\section*{Level shift and ordering ambiguity for a position-dependent mass}

\textbf{Student.} I have an electron in a graded well whose effective mass $m(x)$ varies with composition. I want to write the kinetic energy as $p^2/2m(x)$ and compute the level shift. Why do you object?

\textbf{Lecturer.} Because $p=-i\hbar\,d/dx$ does not commute with $m(x)$. The adjoint of $m^{-1}p^2$ is $p^2m^{-1}$, a different operator when $m$ varies, so your expression is not Hermitian. Take instead the von Roos family
\begin{equation}
T=\tfrac14\left(m^a p\,m^b p\,m^c+m^c p\,m^b p\,m^a\right),\qquad a+b+c=-1, \label{vr}
\end{equation}
with real $a,b,c$. Taking the adjoint reverses the order of the factors and exchanges the two terms, so the sum is symmetric. The constraint makes the total power of the mass $-1$, so a constant mass gives $p^2/2m$ for every choice of exponents.

\textbf{Student.} That gives me infinitely many kinetic energies. What do they have in common?

\textbf{Lecturer.} They differ from one another by a potential. Let me state the premises first. The motion is one-dimensional, on the whole line, and described by one envelope function. Primes denote $d/dx$. The mass is positive, bounded away from zero and twice continuously differentiable, with bounded $m$, $m'$ and $m''$. Now let the first term of \eqref{vr} act on a smooth function $f$. The inner derivative gives
\begin{equation}
m^b(m^cf)'=m^{b+c}f'+c\,m^{b+c-1}m'f .
\end{equation}
Differentiate once more, multiply by $m^a$, and use $a+b+c=-1$:
\begin{equation}
m^a\left[m^b(m^cf)'\right]'=\frac{f''}{m}+(b+2c)\frac{m'}{m^2}f'+c\,\frac{m''}{m^2}f+c(b+c-1)\frac{m'^2}{m^3}f. \label{one}
\end{equation}
The second term of \eqref{vr} follows by exchanging $a$ and $c$.

\textbf{Student.} There is a first derivative of $f$ in there, with a coefficient that depends on $b$ and $c$. That is no potential.

\textbf{Lecturer.} Add the two terms. The coefficients of $m'f'/m^2$ sum to $2(a+b+c)=-2$, whatever the exponents. Together with $2f''/m$ this makes $2(f'/m)'$. Since $p^2$ carries a factor $-\hbar^2$,
\begin{equation}
Tf=-\frac{\hbar^2}{2}\left(\frac{f'}{m}\right)'+Uf, \label{split}
\end{equation}
\begin{equation}
U=-\frac{\hbar^2}{4}\left\{(a+c)\frac{m''}{m^2}+\left[c(b+c-1)+a(a+b-1)\right]\frac{m'^2}{m^3}\right\}. \label{uraw}
\end{equation}
The first part of \eqref{split} is the BenDaniel--Duke operator $\tfrac12\,p\,m^{-1}p$, which is the member $a=c=0$, $b=-1$.

\textbf{Student.} Your $U$ still contains three exponents, and one of them is redundant.

\textbf{Lecturer.} Then eliminate $c$. The constraint gives $a+c=-(1+b)$. It also gives $b+c-1=-2-a$ and $a+b-1=-2-c$, so the square bracket becomes
\begin{equation}
-2(a+c)-2ac=2(1+b)+2a(a+b+1).
\end{equation}
Therefore
\begin{equation}
U=\frac{\hbar^2}{4}(1+b)\frac{m''}{m^2}-\frac{\hbar^2}{2}\left[a(a+b+1)+b+1\right]\frac{m'^2}{m^3}. \label{u}
\end{equation}
For $a=0$, $b=-1$ both coefficients vanish, as they must.

\textbf{Student.} So two free parameters, $a$ and $b$, enter the energy. Yet I was told that the first-order shift depends on $b$ alone. Equation \eqref{u} plainly contradicts that.

\textbf{Lecturer.} Count orders. Write
\begin{equation}
m=m_0+\lambda\mu(x),\qquad V=V_0(x)+\lambda v(x),
\end{equation}
where $m_0$ is constant, $\lambda$ is a small dimensionless parameter, and $\delta m=\lambda\mu$, $\delta V=\lambda v$. The functions $V_0,v,\mu,\mu',\mu''$ are real and bounded. Then $m''=\lambda\mu''$ is of first order, whereas $m'^2=\lambda^2\mu'^2$ is of second order. The exponent $a$ appears in \eqref{u} solely in the coefficient of $m'^2$. Hence
\begin{equation}
U=\frac{\hbar^2(1+b)}{4m_0^2}\,\delta m''+O(\lambda^2). \label{u1}
\end{equation}

\textbf{Student.} Suppose my reference mass already varies. Does $a$ still drop out?

\textbf{Lecturer.} Not in general. If $m_0$ depends on $x$, then $m'^2$ contains $2\lambda m_0'\mu'$, which is linear in $\lambda$ and carries the coefficient with $a$. The constancy of $m_0$ is a premise of the result.

\textbf{Student.} Fine. But the perturbation contains derivatives, so it is an unbounded operator. Why may I expand the energy at all?

\textbf{Lecturer.} Expand the Hamiltonian as $H=H_0+\lambda W_1+\lambda^2W_2+\dots$, with $H_0=p^2/2m_0+V_0$. Each $W_n$ has at most two derivatives, multiplied by bounded functions, so it is bounded relative to $H_0$. The geometric series for $1/m$ makes these bounds grow at most geometrically with $n$. The Kato--Rellich theorem then says that an isolated, simple eigenvalue $E_0$ and its eigenfunction are analytic in $\lambda$ near zero. Take such a level, with normalised $\psi_0$, and write $E=E_0+\lambda E_1+\lambda^2E_2+\dots$ and $\psi=\psi_0+\lambda\psi_1+\dots$. The terms of order $\lambda$ in $H\psi=E\psi$ are
\begin{equation}
(H_0-E_0)\psi_1+(W_1-E_1)\psi_0=0. \label{first}
\end{equation}
The inner product with $\psi_0$ removes the first term, because $H_0$ is Hermitian and $H_0\psi_0=E_0\psi_0$. What remains is $E_1=\langle\psi_0|W_1|\psi_0\rangle$.

\textbf{Student.} And the derivative part of $W_1$?

\textbf{Lecturer.} To first order $\delta(1/m)=-\delta m/m_0^2$. The wave function and its derivative vanish at infinity, so one integration by parts gives
\begin{equation}
-\frac{\hbar^2}{2}\int\psi_0^*\left[\delta(1/m)\,\psi_0'\right]'dx=\frac{\hbar^2}{2}\int\delta(1/m)\,|\psi_0'|^2dx .
\end{equation}
Adding the potential terms, the first-order shift is
\begin{equation}
\delta E=-\frac{\hbar^2}{2m_0^2}\int\delta m\,|\psi_0'|^2dx+\langle\delta V\rangle+\frac{\hbar^2(1+b)}{4m_0^2}\int\delta m''\,|\psi_0|^2dx. \label{main}
\end{equation}
The averages are taken in $\psi_0$. The last term is the first-order part of $\langle U\rangle$, and $b$ is the one ordering exponent left.

\textbf{Student.} I can break this. Make $\delta m$ constant. Ordering must then be irrelevant, but your formula has $b$ in it.

\textbf{Lecturer.} Then $\delta m''=0$ and the last term vanishes. You can watch the cancellation in another form too. Choose $\psi_0$ real and integrate the last term by parts twice. Since $(\psi_0^2)''=2\psi_0'^2+2\psi_0\psi_0''$,
\begin{equation}
\delta E=\langle\delta V\rangle+\frac{\hbar^2}{2m_0^2}\int\delta m\left[b\,\psi_0'^2+(1+b)\psi_0\psi_0''\right]dx. \label{alt}
\end{equation}
For constant $\delta m$, use $\int\psi_0\psi_0''dx=-\int\psi_0'^2dx$. The coefficient becomes $b-(1+b)=-1$, and $b$ is gone.

\textbf{Student.} Then $a$ has no consequence whatsoever?

\textbf{Lecturer.} It has one in second order. The terms of order $\lambda^2$, projected on $\psi_0$, give
\begin{equation}
E_2=\langle\psi_0|W_2|\psi_0\rangle+\langle\psi_0|W_1-E_1|\psi_1\rangle .
\end{equation}
Compare two orderings with the same $b$. They share $W_1$, and therefore $E_1$. By \eqref{first} they also share $\psi_1$, once it is chosen orthogonal to $\psi_0$. Their $W_2$ differ in the term with $a$. Write $\Delta$ for the difference between the two orderings:
\begin{equation}
\Delta E=-\frac{\hbar^2}{2m_0^3}\,\Delta\left[a(a+b+1)\right]\langle(\delta m')^2\rangle+O(\lambda^3). \label{second}
\end{equation}

\textbf{Student.} Show me a case where I can check every integral.

\textbf{Lecturer.} Take a model of a graded InGaN/GaN well without an electric field. The indium fraction follows $q(u)=\operatorname{sech}^2u$ with $u=x/L$. Band edge and mass are assumed linear in that fraction:
\begin{equation}
V_0=-V_d\,q,\qquad \delta m=-\eta m_0\,q,\qquad \delta V=0 .
\end{equation}
Here $m_0$ is the barrier mass, energies are measured from the barrier band edge, and $\eta$ plays the part of $\lambda$. The whole band-edge profile sits in $V_0$, which is why $\delta V$ vanishes. Define
\begin{equation}
\varepsilon=\frac{\hbar^2}{2m_0L^2},\qquad s(s+1)=\frac{V_d}{\varepsilon},\qquad s>0 .
\end{equation}
Try $\psi_0\propto\operatorname{sech}^su$. Then $d\psi_0/du=-s\tanh u\,\psi_0$, and a second derivative gives
\begin{equation}
\frac{d^2\psi_0}{du^2}=\left[s^2-s(s+1)q\right]\psi_0 .
\end{equation}
So $H_0\psi_0=-\varepsilon s^2\psi_0$. The function has no node, so by the oscillation theorem it is the ground state.

\textbf{Student.} The averages contain a non-integer power $s$. Do you integrate numerically?

\textbf{Lecturer.} A recurrence suffices. Let $I_n=\int\operatorname{sech}^nu\,du$ over the whole line, with $n>0$. Integrating
\begin{equation}
\frac{d}{du}\left(\operatorname{sech}^nu\tanh u\right)=-n\operatorname{sech}^nu+(n+1)\operatorname{sech}^{n+2}u
\end{equation}
gives $I_{n+2}=nI_n/(n+1)$. With $|\psi_0|^2\propto\operatorname{sech}^{2s}u$ this means
\begin{equation}
\langle q\rangle=\frac{2s}{2s+1},\qquad \langle q^2\rangle=\frac{4s(s+1)}{(2s+1)(2s+3)} .
\end{equation}
The mass term of \eqref{main} is $\varepsilon\eta s^2\langle q\tanh^2u\rangle=\varepsilon\eta s^2(\langle q\rangle-\langle q^2\rangle)$, that is
\begin{equation}
\delta E_{\mathrm{mass}}=\frac{2\varepsilon\eta s^3}{(2s+1)(2s+3)} .
\end{equation}
For the ordering term use $d^2q/du^2=4q-6q^2$:
\begin{equation}
\langle U\rangle=-\frac{\varepsilon\eta(1+b)}{2}\left(4\langle q\rangle-6\langle q^2\rangle\right)=\frac{4\varepsilon\eta(1+b)s^2}{(2s+1)(2s+3)} .
\end{equation}
The sum is
\begin{equation}
\delta E=\frac{2\varepsilon\eta s^2\left[s+2(1+b)\right]}{(2s+1)(2s+3)} . \label{model}
\end{equation}

\textbf{Student.} And the second-order splitting?

\textbf{Lecturer.} Compare $(a,b,c)=(-1/2,0,-1/2)$ with $(-1,0,0)$. The quantity $a(a+b+1)$ is $-1/4$ for the first and $0$ for the second. Since $(dq/du)^2=4q^2\tanh^2u$, equation \eqref{second} gives, for the first minus the second,
\begin{equation}
\Delta E=\varepsilon\eta^2\left(\langle q^2\rangle-\langle q^3\rangle\right)=\frac{4\varepsilon\eta^2s(s+1)}{(2s+1)(2s+3)(2s+5)} , \label{delta}
\end{equation}
to order $\eta^2$. The recurrence supplied $\langle q^3\rangle=\langle q^2\rangle(2s+4)/(2s+5)$.

\textbf{Student.} Now numbers, please.

\textbf{Lecturer.} All four parameters are assumed: $m_0=0.2\,m_e$, with $m_e$ the free-electron mass, $L=1.5$~nm, $V_d=0.5$~eV and $\eta=0.1$. They give $\varepsilon=84.7$~meV and $s=1.98$, so the unperturbed level lies at $-332$~meV. Equation \eqref{model} then yields these first-order shifts:

\begin{center}
\begin{tabular}{lc}
ordering $(a,b,c)$ & $\delta E$ (meV)\\
\hline
$(0,-1,0)$ & 3.81\\
$(-1/2,0,-1/2)$ & 7.66\\
$(-1,0,0)$ & 7.66
\end{tabular}
\end{center}

\textbf{Student.} The shift is upward although I changed nothing but the mass?

\textbf{Lecturer.} The mass inside the well is lower than $m_0$, so $\delta(1/m)>0$ and the kinetic energy rises. Going from $b=-1$ to $b=0$ adds 3.85~meV, which multiplies the shift by $(s+2)/s=2.01$. In this model the choice of ordering therefore changes the answer by more than the whole BenDaniel--Duke shift.

The contributions to the first-order shift $\delta E$ are plotted against the well length $L$, with $m_0=0.2\,m_e$, $V_d=0.5$~eV and $\eta=0.1$ held fixed: one curve is the BenDaniel--Duke shift, the other what going from $b=-1$ to $b=0$ adds to it. They cross at $s=2$, which is $L=1.51$~nm, just above our value. In shorter wells the ordering contribution is the larger one, and in longer wells the BenDaniel--Duke shift is.

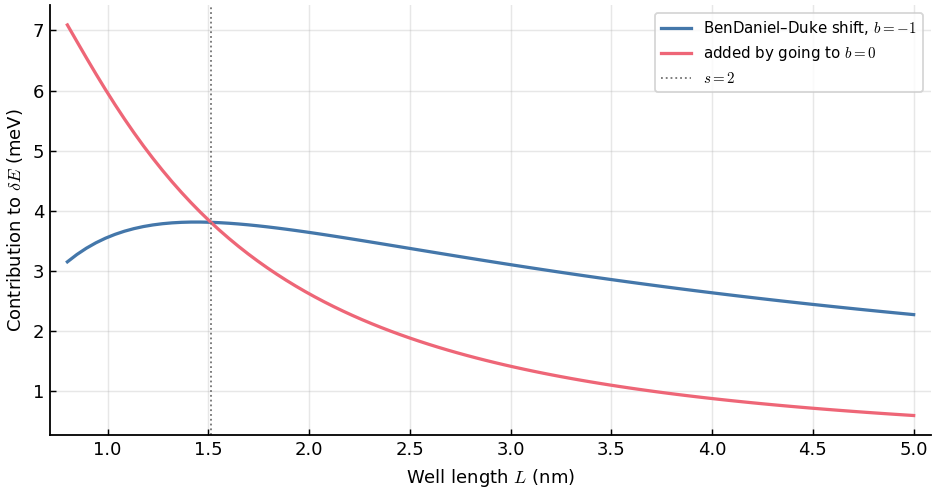

\textbf{Student.} And the last two rows really are the same?

\textbf{Lecturer.} In first order, yes, because they share $b$. Equation \eqref{delta} separates them by 0.0646~meV in second order, less than the first-order difference between $b=-1$ and $b=0$. These energies belong to the model with its assumed parameters.